# One voltage, three shapes

When we solve for the potential in a p-i-n junction, we fix its two end values, $\psi_p$ deep in the p side and $\psi_n$ deep in the n side. At zero bias and a given temperature, the material and the doping set both. The undoped layer between them has no say. Since field is the slope of potential, this becomes a statement about area:

$$\int |E|\,dx=\psi_n-\psi_p$$

Here are three calculated junctions, all at zero bias, with gallium-arsenide-like material and identical doping.

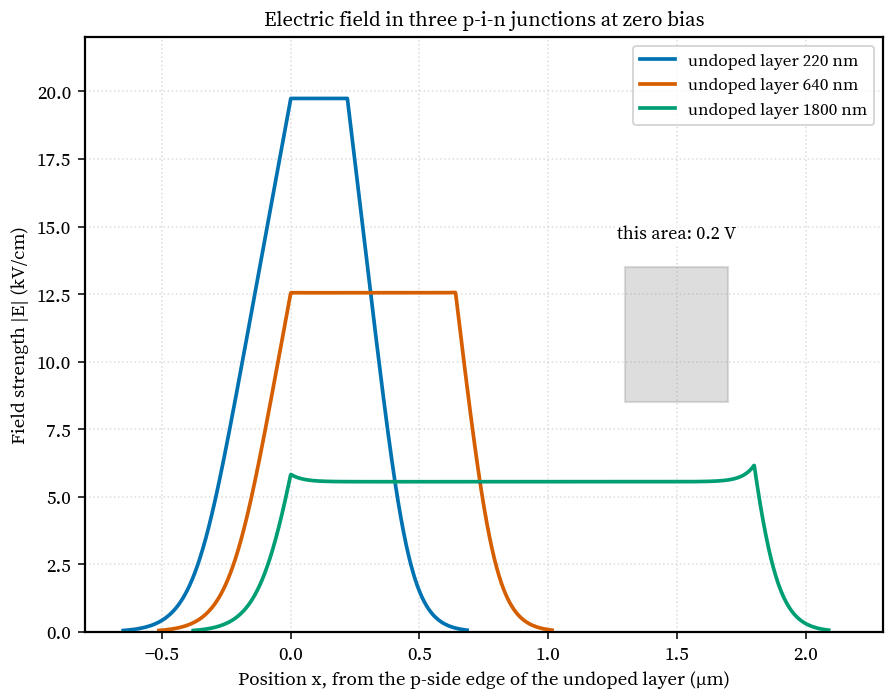

Use the grey box as your unit of area. Start with green: read the height of the long flat part and multiply by 1.8 µm, remembering that 1 kV/cm across 1 µm makes 0.1 V. That gives about 1.0 V, or five boxes. The flanks add roughly half a box, so the total is 1.1 V.

Blue must enclose the same area. Its flat top, only 0.22 µm wide, holds little more than two boxes. The other three or so lie under the slopes, in the doped material.

Now compare the heights of the blue and green plateaus. The undoped layer became eight times wider, but the field fell by far less than eight. In the narrow device, most of the voltage was never across that layer.

The run behind this needed 0.06 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
